# Onset temperature of hydrogen reduction at a given gas composition

**Student:** For the reduction of a halide by hydrogen, the standard Gibbs energy is $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$. It changes sign at $T=\Delta H^\circ/\Delta S^\circ$. So the element deposits above that temperature, and the composition of the gas has no place in the answer.

**Lecturer:** $\Delta G^\circ$ refers to gases that are each at the standard pressure $p^\circ=1$ bar. The gas over your substrate has other partial pressures, so its chemical potentials differ from the standard ones. Write the reaction as

$$\mathrm{MX}_n(g)+\tfrac n2\,\mathrm H_2(g)\;\rightarrow\;\mathrm M(s)+n\,\mathrm{HX}(g).$$

All molar quantities below belong to this equation, that is, to one mole of M deposited. I use five premises.

1. The gas is an ideal mixture with given, positive partial pressures $p_i$ at the surface of the solid.
2. The solid is pure M with a flat surface, it is already present, and its molar volume is set to zero.
3. The reaction above is the one reaction counted.
4. $\Delta H^\circ$ is positive, and $\Delta H^\circ$ and $\Delta S^\circ$ do not depend on temperature in the range where the result is used.
5. Gas and solid have the same temperature $T$.

**Student:** Premise 4 looks like two separate assumptions. Could the enthalpy be constant while the entropy varies?

**Lecturer:** No. At fixed standard pressure both derivatives contain the same heat capacity difference:

$$\frac{d\Delta H^\circ}{dT}=\Delta C_p^\circ,\qquad \frac{d\Delta S^\circ}{dT}=\frac{\Delta C_p^\circ}{T}.$$

A constant $\Delta H^\circ$ gives $\Delta C_p^\circ=0$ throughout the range, and then $\Delta S^\circ$ is constant too. Premise 4 is therefore one assumption about heat capacities, together with the sign of $\Delta H^\circ$.

## From partial pressures to a driving force

**Student:** Then show me where the partial pressures come in.

**Lecturer:** At constant temperature the chemical potential of a pure substance obeys $d\mu=V_m\,dp$, with $V_m$ its molar volume. For an ideal gas $V_m=RT/p$. Integration from $p^\circ$ to $p_i$ gives

$$\mu_i=\mu_i^\circ(T)+\int_{p^\circ}^{p_i}\frac{RT}{p}\,dp=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.$$

In an ideal gas mixture each component has the chemical potential that it would have alone at its partial pressure, so the formula holds for $\mathrm{MX}_n$, $\mathrm H_2$ and $\mathrm{HX}$. For the solid, $V_m=0$ by premise 2, so $\mu_{\mathrm M}=\mu_{\mathrm M}^\circ(T)$ at every pressure.

**Student:** You are about to minimise a Gibbs energy. My reactor has gas flowing through it. It is an open system, and it need not reach the minimum.

**Lecturer:** I need the direction of one small step, not the minimum. Take a parcel of gas together with the solid it touches, and let the reaction advance by $d\xi$ moles at fixed $T$ and fixed total pressure, with no matter crossing the parcel's boundary during the step. The amounts change by

$$dn_{\mathrm{MX}_n}=-d\xi,\quad dn_{\mathrm H_2}=-\tfrac n2\,d\xi,\quad dn_{\mathrm M}=d\xi,\quad dn_{\mathrm{HX}}=n\,d\xi.$$

At constant $T$ and $p$ the Gibbs energy changes by $dG=\sum_i\mu_i\,dn_i$. With expansion work as the one form of work, the second law requires $dG<0$ for a spontaneous step. The flow has a different task: it keeps the partial pressures at their stated values, so the same test applies to the next step.

**Student:** The chemical potentials themselves change when the composition changes. You dropped the terms $n_i\,d\mu_i$.

**Lecturer:** They add up to zero. The Gibbs–Duhem relation at constant $T$ and $p$ is $\sum_i n_i\,d\mu_i=0$. What remains, divided by $d\xi$, is the reaction Gibbs energy

$$\Delta_rG=\mu_{\mathrm M}+n\mu_{\mathrm{HX}}-\mu_{\mathrm{MX}_n}-\tfrac n2\mu_{\mathrm H_2}.$$

Insert the chemical potentials. The standard parts combine to $\Delta H^\circ-T\Delta S^\circ$, and the logarithms combine to one logarithm:

$$\Delta_rG=\Delta H^\circ-T\Delta S^\circ+RT\ln Q,\qquad Q=\frac{(p_{\mathrm{HX}}/p^\circ)^n}{(p_{\mathrm{MX}_n}/p^\circ)\,(p_{\mathrm H_2}/p^\circ)^{n/2}}.$$

Since $p^\circ=1$ bar, each ratio is the number that gives the partial pressure in bar.

## Solving for the temperature

**Student:** Now deposition requires $\Delta_rG<0$, so I divide and get a threshold temperature.

**Lecturer:** Look at the sign of the divisor first. The condition $\Delta_rG<0$ reads

$$T\,(\Delta S^\circ-R\ln Q)>\Delta H^\circ.$$

Call the bracket $D$. The right side is positive by premise 4. If $D\le 0$, the left side is zero or negative at every positive $T$, and no temperature satisfies the condition. If $D>0$, division keeps the direction of the inequality:

$$\boxed{T>T_{\mathrm{on}}=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q}\qquad\text{provided}\qquad Q<e^{\Delta S^\circ/R}.}$$

At $T=T_{\mathrm{on}}$ the reaction is at equilibrium. Below it $\Delta_rG>0$, the reverse step lowers $G$, and HX may etch the solid.

**Student:** So my $\Delta H^\circ/\Delta S^\circ$ was wrong?

**Lecturer:** It is the onset for $Q=1$, where the logarithm vanishes, and it is a positive temperature if $\Delta S^\circ>0$. For that sign of the entropy the cases are these.

| Reaction quotient | Onset temperature |
|---|---|
| $Q<1$ | below $\Delta H^\circ/\Delta S^\circ$ |
| $Q=1$ | equal to $\Delta H^\circ/\Delta S^\circ$ |
| $1<Q<e^{\Delta S^\circ/R}$ | above $\Delta H^\circ/\Delta S^\circ$ |
| $Q\ge e^{\Delta S^\circ/R}$ | none |

Each row follows from the sign of $\ln Q$ and the sign of $D$. If $\Delta S^\circ\le 0$, there is no positive standard onset to compare with, but the boxed formula still holds when $Q$ is small enough to make $D$ positive.

## What removing HX does

**Student:** Then removing HX helps when $Q<1$ and does nothing when $Q>1$.

**Lecturer:** It helps in both cases. The value $Q=1$ decides on which side of $\Delta H^\circ/\Delta S^\circ$ the onset lies, not whether the onset moves. Take the reciprocal of the boxed formula:

$$\frac1{T_{\mathrm{on}}}=\frac{\Delta S^\circ}{\Delta H^\circ}-\frac{R}{\Delta H^\circ}\ln Q.$$

Hold $p_{\mathrm{MX}_n}$ and $p_{\mathrm H_2}$ fixed and change $p_{\mathrm{HX}}$ from $p_1$ to $p_2$. Then $\ln Q$ changes by $n\ln(p_2/p_1)$, and

$$\frac1{T_2}-\frac1{T_1}=-\frac{nR}{\Delta H^\circ}\ln\frac{p_2}{p_1}.$$

For $p_2<p_1$ the right side is positive, so $T_2<T_1$. The local form follows by differentiation:

$$\frac{dT_{\mathrm{on}}}{d\ln p_{\mathrm{HX}}}=\frac{nR\,T_{\mathrm{on}}^2}{\Delta H^\circ}>0.$$

If no onset exists at first because $Q\ge e^{\Delta S^\circ/R}$, removing enough HX brings $Q$ below that limit and creates one.

**Student:** Here is my real objection. Let $p_{\mathrm{HX}}$ go to zero. Then $\ln Q\to-\infty$ and $T_{\mathrm{on}}\to0$. You are telling me that a perfectly clean gas deposits metal in the cold.

**Lecturer:** The limit of the formula is right, and it describes the first step of the reaction. That step produces HX, which raises $Q$. To see how far the reaction can go, fix the temperature and ask for the largest HX pressure that still allows deposition. Define the equilibrium constant

$$K(T)=\exp\!\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{RT}\right),\qquad\text{so that}\qquad \Delta_rG=RT\ln\frac QK.$$

Deposition is allowed when $Q<K$. Solving for the HX pressure gives

$$p_{\mathrm{HX}}<p^*(T)=p^\circ\left[K(T)\,\frac{p_{\mathrm{MX}_n}}{p^\circ}\left(\frac{p_{\mathrm H_2}}{p^\circ}\right)^{n/2}\right]^{1/n}.$$

This is the onset condition again, read at fixed temperature. The ceiling $p^*$ is positive at every $T$ in the range of premise 4, so a gas that is clean enough lies below it. How much metal follows depends on how high the ceiling is.

**Student:** Can you turn "how much" into a statement, or is that a figure of speech?

**Lecturer:** Close the vessel. Keep $T$ and the volume fixed, and start with $Q<K$. At constant $T$ and $V$ the Helmholtz energy obeys $dA=\sum_i\mu_i\,dn_i$, so the direction of reaction has the same test, $\Delta_rG<0$. Let $y$ be the drop in the partial pressure of $\mathrm{MX}_n$. The ideal gas law and the stoichiometry give the later pressures

$$p_{\mathrm{MX}_n}-y,\qquad p_{\mathrm H_2}-\tfrac n2y,\qquad p_{\mathrm{HX}}+ny.$$

As $y$ grows, the numerator of $Q$ rises and the denominator falls, so $Q$ rises continuously. It grows without bound as the scarcer reactant runs out. Hence $Q=K$ is reached at one value $y_{\mathrm{eq}}$ before that point, and deposition stops there. At that point

$$\left(\frac{p_{\mathrm{HX}}+ny_{\mathrm{eq}}}{p^\circ}\right)^n=K\,\frac{p_{\mathrm{MX}_n}-y_{\mathrm{eq}}}{p^\circ}\left(\frac{p_{\mathrm H_2}-\frac n2y_{\mathrm{eq}}}{p^\circ}\right)^{n/2}<\left(\frac{p^*}{p^\circ}\right)^n,$$

because both reactant pressures have fallen below their initial values, which define $p^*$. Taking the $n$-th root gives

$$y_{\mathrm{eq}}<\frac{p^*-p_{\mathrm{HX}}}{n}.$$

So a clean gas may start to deposit at a low temperature, yet its yield in a closed vessel is capped by the small $p^*$. A flow that maintains the reactant pressures and keeps the HX pressure below $p^*$ lets the reaction continue.

**Student:** And the rate?

**Lecturer:** No rate law is among the premises, so the result contains no rate. "Allowed" means that a forward step lowers the Gibbs energy.

## Does the answer depend on the bar?

**Student:** One thing still bothers me. If I insert pressures in another unit, $Q$ changes, and so does your onset temperature. A physical temperature cannot depend on my choice of unit.

**Lecturer:** The standard entropy changes with it. Let the new standard pressure be $p'=zp^\circ$. The standard entropy of each ideal gas changes by $-R\ln z$, while its enthalpy stays the same. The reaction produces $n$ moles of gas and consumes $1+n/2$, a net gain of $n/2-1$. Therefore

$$\Delta S'=\Delta S^\circ-R\left(\tfrac n2-1\right)\ln z,\qquad \ln Q'=\ln Q-\left(\tfrac n2-1\right)\ln z.$$

In the difference $\Delta S'-R\ln Q'$ the terms with $\ln z$ cancel, and $T_{\mathrm{on}}$ is unchanged. The error would be to change the unit in $Q$ and keep the old entropy. With entropies for 1 bar, the pressures go in as numbers of bar.

**Student:** So the total pressure does not matter either?

**Lecturer:** That is a different operation. Multiplying all real partial pressures by a factor $\lambda$ leaves $\Delta S^\circ$ alone and multiplies $Q$ by $\lambda^{n/2-1}$. For $n=4$ this factor is $\lambda$ itself. Reducing the total pressure at fixed composition then lowers $Q$, and with it the onset. For $n=2$ the factor is one and the onset stays put.

## Illustration: TiCl₄ in H₂ with traces of HCl

**Student:** Put numbers in. I want to see a trace of HCl matter.

**Lecturer:** Here $n=4$, and the reaction is

$$\mathrm{TiCl_4}(g)+2\,\mathrm H_2(g)\rightarrow\mathrm{Ti}(s)+4\,\mathrm{HCl}(g),\qquad Q=\frac{p_{\mathrm{HCl}}^4}{p_{\mathrm{TiCl_4}}\,p_{\mathrm H_2}^2}\quad\text{(pressures in bar)}.$$

By premise 3 the model contains these three gases and solid Ti, and no other chloride. I take an assumed reaction enthalpy of 400 kJ/mol and an assumed reaction entropy of 160 J/(mol K), both constant over all temperatures quoted here. The temperatures that follow are therefore those of the model.

The given partial pressures are 0.01 bar of TiCl₄, 0.99 bar of H₂ and 0.0001 bar of HCl. The steps are:

- The reaction quotient is $Q=$ 1.02 × 10⁻¹⁴, so $\ln Q=$ −32.2.
- The term $R\ln Q$ is −268 J/(mol K).
- The denominator $\Delta S^\circ-R\ln Q$ is 428 J/(mol K), which is positive, so an onset exists.
- The onset temperature is $T_{\mathrm{on}}=$ 934.9 K.

Your standard value $\Delta H^\circ/\Delta S^\circ$ is 2500 K. The onset lies below it because $Q<1$.

**Student:** Now let the HCl rise tenfold. It is still a trace.

**Lecturer:** $Q$ rises by a factor of $10^4$, and the onset moves up to 1139 K. Suppose the substrate is at 1000 K. With the first gas it is above the onset, and Ti may deposit. With the second it is below the onset, and HCl may etch the Ti.

**Student:** Then the ceiling at that temperature must lie between the two HCl pressures.

**Lecturer:** It does: $p^*=$ 2.31 × 10⁻⁴ bar. If the first gas were sealed in at this temperature, the bound on $y_{\mathrm{eq}}$ says that less than 0.328 percent of the TiCl₄ could be converted before deposition stopped.

**Student:** So the composition sets the temperature above which deposition may proceed, and at a given temperature the reactant pressures set the HCl pressure below which it may proceed.

**Lecturer:** Both statements are the condition $Q<K(T)$: solved for $T$ it gives the onset, and solved for $p_{\mathrm{HCl}}$ it gives the ceiling.

Solving $Q=K(T)$ for the temperature at each HCl pressure gives the plotted curve of $T_{\mathrm{on}}$, with TiCl₄ held at 0.01 bar and H₂ at 0.99 bar. Deposition is allowed above the curve, which rises with $p_{\mathrm{HCl}}$. It crosses the substrate temperature of 1000 K exactly at the ceiling $p^*$, so the same crossing can be read as an onset or as a limit on HCl.

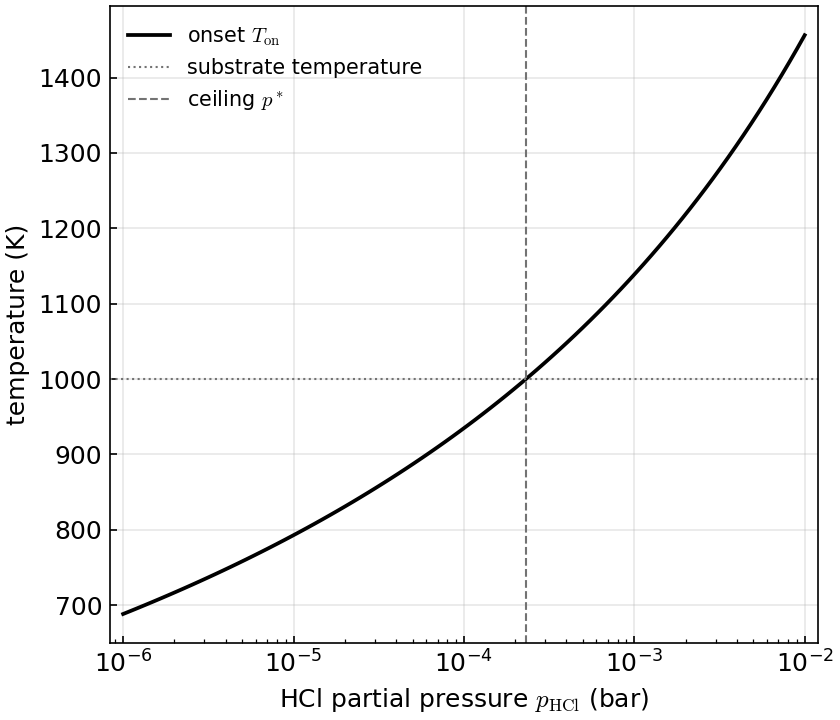

